## Does conduction along the dividing plate shift the optimum of a double-layer counterflow cooler?

My cooler for a laser diode array is made of aluminium and has two layers of channels, with synthetic oil flowing through them in opposite directions. Each stream has capacity rate $C$ (mass flow times specific heat), the heat load $W$ enters the first stream uniformly along its length, and the total conductance between the layers is $K$. The result I am using says that, at fixed $C$, the peak bulk temperature is least when $N=K/C$ solves

$$N^3+N^2-4N-2=0 .$$

This gives $N$ = 1.81, and the peak rise is then 0.692 $W/C$.

The derivation lets heat cross the plate between the layers but not travel along it. Where does that assumption enter, and how much do the two numbers change without it?

---

## Answer

Conduction along the plate lowers the peak and raises the optimal coupling. Both changes are of first order in

$$\lambda=\frac{kA}{LC},$$

where $k$ is the conductivity of the plate, $A$ its cross-section normal to the flow and $L$ its length.

### Where the assumption enters

Take a steady state with constant properties and equal inlet temperatures. Let $x$ be the position in units of $L$, and measure temperature rises above the inlet in units of $W/C$. Stream 1, with bulk temperature $\theta_1$, enters at $x=0$ and receives the load directly. Stream 2, with $\theta_2$, enters at $x=1$. The model has no frictional heating, no conduction along the oil and no heat path between the streams other than the plate.

Give the plate one temperature $w(x)$ at each position and insulated ends. Couple it to each stream by a uniformly distributed conductance of twice $K$, so that the two in series make $K$. With primes for $d/dx$, the heat balances are

$$\theta_1'=1-2N(\theta_1-w),\qquad \theta_2'=-2N(w-\theta_2), \tag{1}$$

$$\lambda w''=2N(2w-\theta_1-\theta_2), \tag{2}$$

with $\theta_1(0)=\theta_2(1)=0$ and $w'(0)=w'(1)=0$.

Your assumption is $\lambda=0$ in (2). The plate then sits at the mean of the two bulk temperatures, and whatever it takes from one stream it hands to the other at the same $x$. Setting $\lambda=0$ also removes the highest derivative, and with it the two end conditions on $w$. I therefore solve for general $\lambda$ and expand afterwards.

Put $d=\theta_1-\theta_2$, $m=(\theta_1+\theta_2)/2$ and $g=w'$. Equations (1) and (2) become

$$d'=1+\lambda g',\qquad m'=\tfrac12-Nd,\qquad w=m+\frac{\lambda g'}{4N}. \tag{3}$$

The first integrates to $d=d(0)+x+\lambda g$. With the constant $a=\tfrac12-Nd(0)$, the second reads $m'=a-Nx-N\lambda g$. Integrating $\theta_1=m+d/2$ from the inlet gives

$$\theta_1=\left(a+\tfrac12\right)x-\frac{Nx^2}{2}-N\lambda\int_0^x g\,dx+\frac{\lambda g}{2}. \tag{4}$$

The inlet condition on stream 2 means $\theta_1(1)=d(1)=d(0)+1$, which fixes $a$:

$$(1+N)\left(a-\frac N2\right)=\frac12+N^2\lambda\int_0^1 g\,dx. \tag{5}$$

### Without conduction along the plate

For $\lambda=0$, equation (5) gives

$$a=a_0=\frac N2+\frac1{2(1+N)},$$

and (4) is a parabola with its vertex at $x_*=(a_0+\tfrac12)/N$.

For $N\le\sqrt2$ we have $x_*\ge1$, so the peak is the outlet value $(2+N)/[2(1+N)]$, which falls as $N$ grows. For $N>\sqrt2$ the vertex lies inside the channel, and the peak $P_0$ obeys

$$P_0=\frac{(N^2+2N+2)^2}{8N(1+N)^2},$$

$$\frac{dP_0}{dN}=\frac{(N^2+2N+2)(N^3+N^2-4N-2)}{8N^2(1+N)^3}.$$

The cubic has a single positive root, $N_0$ = 1.814, where it turns from negative to positive. There $P_0$ = 0.6922 and $x_*$ = 0.874, which is your result.

### With conduction along the plate

Differentiating the last relation in (3) and inserting $m'$ gives an equation for the gradient of the plate temperature:

$$(1+N\lambda)\,g-\frac{\lambda}{4N}\,g''=a-Nx,\qquad g(0)=g(1)=0 .$$

With $\kappa^2=4N(1+N\lambda)/\lambda$, its solution is

$$g=\frac1{1+N\lambda}\left[a-Nx-\frac{a\sinh\kappa(1-x)+(a-N)\sinh\kappa x}{\sinh\kappa}\right]. \tag{6}$$

The hyperbolic terms form end layers of width $1/\kappa$, in which the gradient drops to zero. Integrating (6) gives $\int_0^1 g\,dx=f\,(a-N/2)$, and (5) then yields $a$:

$$f=\frac{1-(2/\kappa)\tanh(\kappa/2)}{1+N\lambda},\qquad a=\frac N2+\frac1{2(1+N-N^2\lambda f)}. \tag{7}$$

Equations (4), (6) and (7) are the full solution of the model.

### The first correction

For small $\lambda$ the layer width is $1/\kappa\simeq\sqrt{\lambda/4N}$. Hence $f=1+O(\lambda^{1/2})$ and

$$a=a_0+\frac{\lambda N^2}{2(1+N)^2}+O(\lambda^{3/2}).$$

At a fixed interior point $g$ tends to $a_0-Nx$. The layers contribute $O(\lambda^{1/2})$ to the integral of $g$, which is itself multiplied by $\lambda$ in (4). The parabola therefore changes by $\lambda\varphi(x)+O(\lambda^{3/2})$, where

$$\varphi=\frac{N^2x}{2(1+N)^2}-N\left(a_0x-\frac{Nx^2}{2}\right)+\frac{a_0-Nx}{2}.$$

The parabola is stationary at $x_*$, so the displacement of the maximum affects its height at order $\lambda^2$. For $N>\sqrt2$ the peak is thus $P=P_0+\lambda P_1+O(\lambda^{3/2})$ with $P_1=\varphi(x_*)$. Using $a_0-Nx_*=-\tfrac12$ and $a_0x_*-Nx_*^2/2=P_0-x_*/2$, one finds

$$P_1=-\frac18\left[1+N^2-\frac{N-1}{(N+1)^3}\right]. \tag{8}$$

This is negative, because the fraction inside the bracket is less than 1. The expansion took the peak to lie outside the end layer, $\kappa(1-x_*)\gg1$. That requires $\lambda\ll4N(1-x_*)^2$, and the right side equals 0.12 at $N_0$.

The solution also shows where the heat goes. Between the layers $w''=-N$ to leading order, so by (2) the plate absorbs a total of $N\lambda W$ from the oil and conducts it towards the ends. It returns $a_0\lambda W$ in the layer at $x=0$ and $(N-a_0)\lambda W$ in the layer at $x=1$. At $N_0$, 60% of this heat is released at $x=0$, where stream 1 is coldest and stream 2 is leaving.

To find the new optimum, vary $K$ at fixed $C$ and $\lambda$, and expand $dP/dN=0$ about $N_0$. This gives $N_{\rm opt}=N_0+\nu\lambda$, with

$$\nu=-\left.\frac{dP_1/dN}{d^2P_0/dN^2}\right|_{N_0}.$$

At $N=N_0$ the two derivatives are

$$\frac{dP_1}{dN}=-\frac14\left[N+\frac{N-2}{(N+1)^4}\right],$$

$$\frac{d^2P_0}{dN^2}=\frac{(N^2+2N+2)(3N^2+2N-4)}{8N^2(1+N)^3}.$$

Since $P_0$ is stationary at $N_0$, the shift of $N$ does not affect the least peak at first order. Your two numbers become

$$\boxed{N_{\rm opt}\simeq 1.81 + 3.13\,\lambda,\qquad \Delta T_{\rm peak}\simeq\left( 0.692 - 0.532\,\lambda\right)\frac WC .}$$

Moving from $N_0$ to $N_{\rm opt}$ lowers the peak by $\tfrac12\,(W/C)\,(d^2P_0/dN^2)\,\nu^2\lambda^2$ to leading order, which is a second-order gain.

### Size in a model of your cooler

All the following inputs are assumed round values, so the results belong to the model.

- The diode array delivers $W$ = 100 W.
- Each oil stream carries 0.001 kg/s with specific heat 2000 J/(kg K), so $C$ = 2.0 W/K.
- The plate standing for the aluminium divider has $k$ = 200 W/(m K). It is 50 mm long, 20 mm wide and 0.25 mm thick.

Then $W/C$ = 50 K and $\lambda$ = 0.010. Without conduction along the plate, the optimum is $K$ = 3.63 W/K and the peak rise is 34.6 K.

The table gives the drop in the peak at that same $K$, for this plate and for two thicker assumed plates. The last column comes from maximising (4) numerically, with (6) and (7) inserted.

| Thickness (mm) | $\lambda$ | Drop from (8) (K) | Drop from the full solution (K) |
|---|---|---|---|
| 0.25 | 0.010 | 0.266 | 0.227 |
| 0.5 | 0.020 | 0.532 | 0.406 |
| 1 | 0.040 | 1.06 | 0.675 |

The first-order term overstates the drop in each row, by a factor that grows from 1.17 for the thinnest plate to 1.58 for the thickest.

For the 0.25 mm plate, the first correction lowers the peak rise by 0.77% and raises the optimal conductance by 1.7%, to 3.69 W/K. Retuning $K$ to that value lowers the peak by a further 3.5 mK to leading order.

Compared with the full solution, the first-order peak $P_0+\lambda P_1$ lies too low, and more so for the 0.5 mm plate than for the 0.25 mm one, as the plot of the peak rise against $N$ at fixed $W/C$ = 50 K shows. The curve for $\lambda=0$ has its minimum of 34.6 K at $N_0$ = 1.81, and conduction along the plate moves that minimum down and to larger $N$. The minima are so shallow that nearly all of the drop is obtained without retuning $K$.

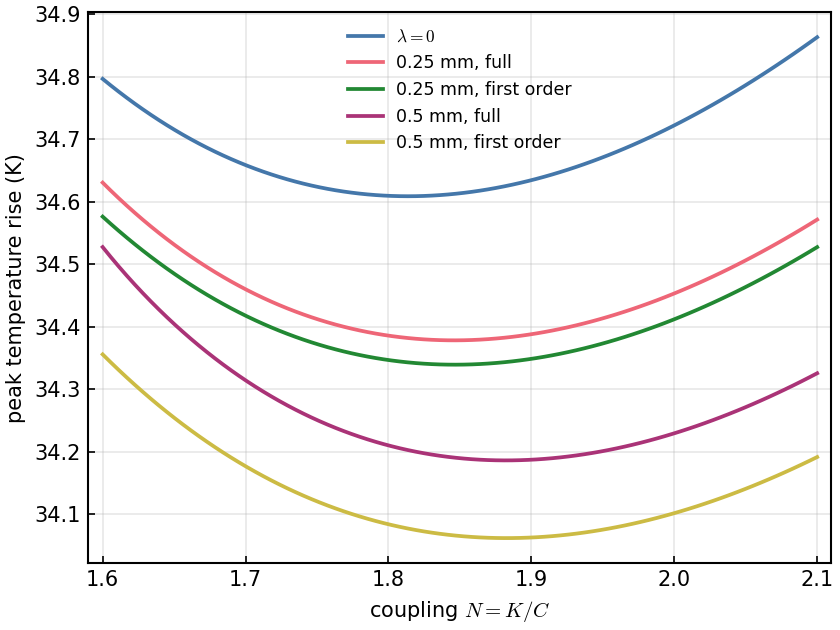

